# Why do ionised adatoms lose their charge as coverage grows? Is there a two-orbital model that shows it?

**Question**

I am trying to understand alkali adatoms on a metal, with Na on Al(111) in mind. For a square array of $n$ adatoms per area at height $d$, my notes give the charge per adatom, in units of $e$, as

$$q=\frac{2}{\pi}\arctan\frac{\epsilon_0-Bn^{3/2}q}{D},\qquad B\approx 2C\,\frac{e^2d^2}{4\pi\varepsilon_0}.$$

Here $\epsilon_0$ is the adatom level measured from the Fermi level, $D$ is a level width, and $C$ is a lattice sum. The unknown $q$ stands on both sides, and a continuum of metal states is hidden in the arctangent. Can the same neutralisation be shown with a couple of orbitals, solved by hand? Which parts of the answer then survive in the formula above?

---

**Answer**

Two orbitals per adatom are enough. If the adatom couples to one metal orbital at the Fermi level with matrix element $t$, the self-consistent problem has the closed solution

$$\boxed{\,n(q)=\left[\frac{1}{B}\left(\frac{\epsilon_0}{q}-\frac{2t}{\sqrt{1-q^2}}\right)\right]^{2/3}}$$

For $\epsilon_0>0$ this is a strictly decreasing function of $q$, so the charge falls as the density rises. The arctangent law has the same feedback and a different charge–level curve.

## Conventions and premises

- Energies are measured from the Fermi level, and the temperature is zero.
- The neutral adatom has one valence electron in one spin-degenerate orbital. Positive $q$ means missing electrons.
- The repulsion $U$ within the orbital is neglected. The effect of the adatom's own image is a constant contained in $\epsilon_0$.
- The metal is a perfect conductor, $d$ is measured from its image plane, and $2d$ is small compared with the adatom spacing.
- All adatoms carry the same charge, and $\epsilon_0$, $t$, $D$ and $d$ do not change with $n$.

## Step 1: one bond, two orbitals

Let the adatom level in the field of its neighbours be $\epsilon$. For each spin,

$$H=\begin{pmatrix}\epsilon & t\\ t & 0\end{pmatrix},\qquad E_\pm=\frac{\epsilon\pm\sqrt{\epsilon^2+4t^2}}{2}.$$

The determinant is $-t^2<0$, so one eigenvalue lies below the Fermi level and the other above it. The lower state holds two electrons for every value of $\epsilon$. By the Hellmann–Feynman theorem its weight on the adatom is

$$w=\frac{\partial E_-}{\partial\epsilon}=\frac12\left(1-\frac{\epsilon}{\sqrt{\epsilon^2+4t^2}}\right).$$

The adatom charge is therefore

$$q=1-2w=\frac{\epsilon}{\sqrt{\epsilon^2+4t^2}}.$$

A level above the Fermi level gives a positive adatom. The electron charge it lacks sits on the metal orbital.

## Step 2: the field of the other adatoms

An adatom of charge $qe$ at height $d$ has an image $-qe$ at depth $d$. At another adatom, a lateral distance $r$ away, the two produce the potential

$$\phi=\frac{qe}{4\pi\varepsilon_0}\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right)\simeq\frac{qe}{4\pi\varepsilon_0}\frac{2d^2}{r^3}.$$

An electron there has its energy changed by $-e\phi$, so positive neighbours pull the level down. For a square lattice of spacing $a=n^{-1/2}$, the sum over neighbours is

$$\sum\frac1{r^3}=C\,n^{3/2},\qquad C=4\,\zeta(3/2)\,\beta(3/2),$$

where $\beta(s)=1-3^{-s}+5^{-s}-\dots$ is the Dirichlet beta function. This gives $C=$ 9.034 and $2C=$ 18.1. Hence

$$\epsilon=\epsilon_0-\lambda q,\qquad \lambda=Bn^{3/2},\qquad B=2C\,\frac{e^2d^2}{4\pi\varepsilon_0}.$$

## Step 3: solve for the density instead of the charge

Inverting the result of step 1 gives $\epsilon=2tq/\sqrt{1-q^2}$. Setting this equal to $\epsilon_0-\lambda q$ yields

$$\lambda(q)=\frac{\epsilon_0}{q}-\frac{2t}{\sqrt{1-q^2}},$$

and $n=(\lambda/B)^{2/3}$ is the boxed formula. Its slope is

$$\frac{d\lambda}{dq}=-\frac{\epsilon_0}{q^2}-\frac{2tq}{(1-q^2)^{3/2}}<0\qquad(\epsilon_0>0,\ 0<q<1).$$

At $\lambda=0$ the charge is that of an isolated adatom, $q_0=\epsilon_0/\sqrt{\epsilon_0^2+4t^2}$. As $q\to0^+$, $\lambda\to\infty$. Each density thus has one positive solution, and it lies between 0 and $q_0$.

A solution with $q\le0$ is impossible: it would make $\epsilon_0-\lambda q$ positive, which by step 1 requires $q>0$. The same argument shows that the level stays above the Fermi level at every finite density. It moves towards the Fermi level without crossing it.

For $\epsilon_0<0$, reversing the signs of $\epsilon_0$ and $q$ leaves the equations unchanged. The magnitude $|q|$ then falls with density, while $q$ itself rises towards zero.

## Numbers for a model adatom

Take the assumed values $\epsilon_0=$ 1.6 eV, $t=$ 0.6 eV and $d=$ 0.1 nm. They define a model monovalent adatom on a model metal, and the results below belong to that model rather than to Na on Al(111). They give $B=$ 0.260 eV nm³ and $q_0=$ 0.800.

How dense must the array be to bring the charge down to $q=3/5$? Since $\sqrt{1-q^2}=4/5$,

$$\lambda=\frac{5\epsilon_0}{3}-\frac{5t}{2},$$

which is 1.17 eV. The density is 2.72 nm⁻², or a spacing of 0.606 nm. The level has come down from 1.6 eV to 0.900 eV.

The dipole approximation can be checked at this density. For the nearest neighbours, the full bracket in step 2 is 0.925 of its leading term. With $s=4d^2/r^2$, this ratio is $2[1-(1+s)^{-1/2}]/s$, which rises towards 1 as $r$ grows. The full lattice sum therefore lies between that fraction of the dipole sum and the dipole sum itself.

## Comparison with the arctangent law

Eliminating the metal orbital from the two-orbital equations leaves

$$\left(E-\epsilon-\frac{t^2}{E}\right)c_a=0,$$

where $c_a$ is the adatom amplitude. A wide band replaces the term $t^2/E$ by the constant $-iD$. The adatom level becomes a Lorentzian of half-width $D$ at half maximum, and its filling per spin is

$$w=\int_{-\infty}^{0}\frac{D/\pi}{(E-\epsilon)^2+D^2}\,dE=\frac12-\frac1\pi\arctan\frac{\epsilon}{D}.$$

So $q=1-2w=(2/\pi)\arctan(\epsilon/D)$. Step 2 does not depend on the kind of bond, so inserting $\epsilon=\epsilon_0-\lambda q$ gives your formula. It too can be solved for the density:

$$n(q)=\left[\frac{\epsilon_0-D\tan(\pi q/2)}{Bq}\right]^{2/3}.$$

Both models have the form $q=F(\epsilon_0-\lambda q)$, with $F$ odd and strictly increasing. Differentiation gives

$$\frac{dq}{d\lambda}=-\frac{qF'}{1+\lambda F'}<0\qquad(q>0).$$

This is the shared content: a positive charge lowers its neighbours' levels, lower levels hold more electrons, and the charge shrinks.

To compare the curves, choose $D$ so that an isolated adatom has the same charge in both models. This requires $D=\epsilon_0/\tan(\pi q_0/2)$, which is 0.520 eV.

| $n$ (nm⁻²) | $\lambda$ (eV) | $q$, two orbitals | $q$, wide band |
|---|---|---|---|
| 0 | 0 | 0.800 | 0.800 |
| 0.5 | 0.0920 | 0.786 | 0.791 |
| 1.0 | 0.260 | 0.760 | 0.773 |
| 1.5 | 0.478 | 0.723 | 0.748 |
| 2.0 | 0.736 | 0.676 | 0.713 |

Both charges fall down the table, and the wide-band charge is the larger one at each nonzero density listed. The initial response gives the order at low density. To first order in $\lambda$, $q\simeq q_0[1-\lambda F'(\epsilon_0)]$, with

$$F'_{\text{two}}(\epsilon_0)=\frac{4t^2}{(\epsilon_0^2+4t^2)^{3/2}},\qquad F'_{\text{wide}}(\epsilon_0)=\frac{2}{\pi}\frac{D}{\epsilon_0^2+D^2}.$$

These are 0.180 eV⁻¹ and 0.117 eV⁻¹. At $\lambda=0$ the charge responds more strongly to a shift of the level in the two-orbital model.

The adatom density $n$ is varied in the plot of the self-consistent charge $q$ for both models, with $\epsilon_0=$ 1.6 eV, $t=$ 0.6 eV, $d=$ 0.1 nm and $D=$ 0.520 eV held fixed. The curves start from the same isolated-adatom charge and both fall, with the two-orbital curve dropping faster and the gap between them widening over the range shown.

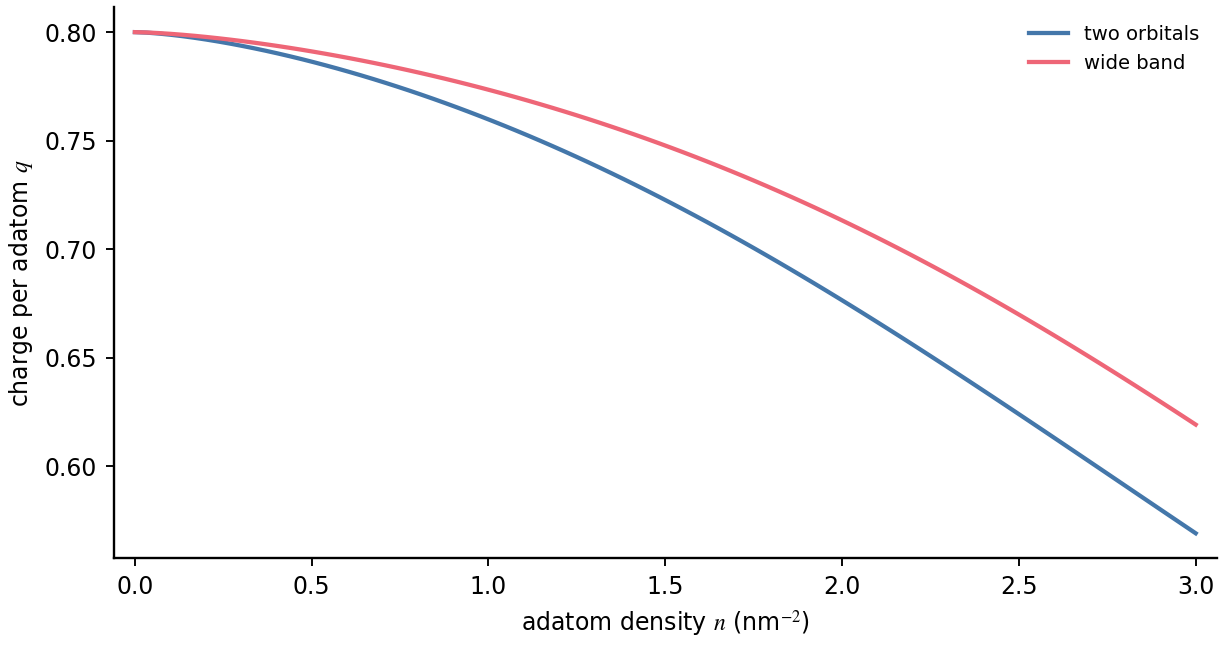

For small $q$ the two equations reduce to

$$q\simeq\frac{\epsilon_0}{\lambda+2t}\quad\text{(two orbitals)},\qquad q\simeq\frac{\epsilon_0}{\lambda+\pi D/2}\quad\text{(wide band)}.$$

As mathematical limits for $\lambda\to\infty$, both approach $\epsilon_0/\lambda$, and the kind of bond drops out. This limit concerns the equations; at fixed $d$, the condition $2d\ll a$ behind $\lambda=Bn^{3/2}$ is lost on the way.

## Could the adatoms choose unequal charges?

Let adatom $i$ have charge $q_i=F(\epsilon_0-\sum_jJ_{ij}q_j)$, with $J_{ij}>0$ for $j\ne i$, $J_{ii}=0$ and $\sum_jJ_{ij}=\lambda$. If two solutions differ by at most $\Delta$ on any site, with $\Delta$ the least such bound, the equations give

$$\Delta\le\lambda F'_{\max}\Delta.$$

For $\lambda F'_{\max}<1$ this forces $\Delta=0$, and the equal-charge solution is the sole one. Both slopes are largest at $\epsilon=0$, so the sufficient conditions are

- $\lambda<2t$ for two orbitals;
- $\lambda<\pi D/2$ for the wide band.

Every row of the table satisfies both conditions, and the example with $q=3/5$ satisfies the first.

## What changes on a (111) face?

A (111) layer of an fcc metal is triangular, so a triangular adatom array fits its symmetry. With spacing $a$ the density is $n=2/(\sqrt3a^2)$, and the lattice constant of the sum becomes

$$C_{\text{tri}}=\left(\frac{\sqrt3}{2}\right)^{3/2}6\,\zeta(3/2)\,L(3/2),\qquad L(s)=1-2^{-s}+4^{-s}-5^{-s}+\dots$$

Its value is 8.893, so $2C_{\text{tri}}=$ 17.8 replaces 18.1 in $B$. At equal $n$, $d$ and $\epsilon_0>0$, the triangular array has the smaller $\lambda$ and keeps slightly more charge. The closed solution and its monotonic fall are unchanged.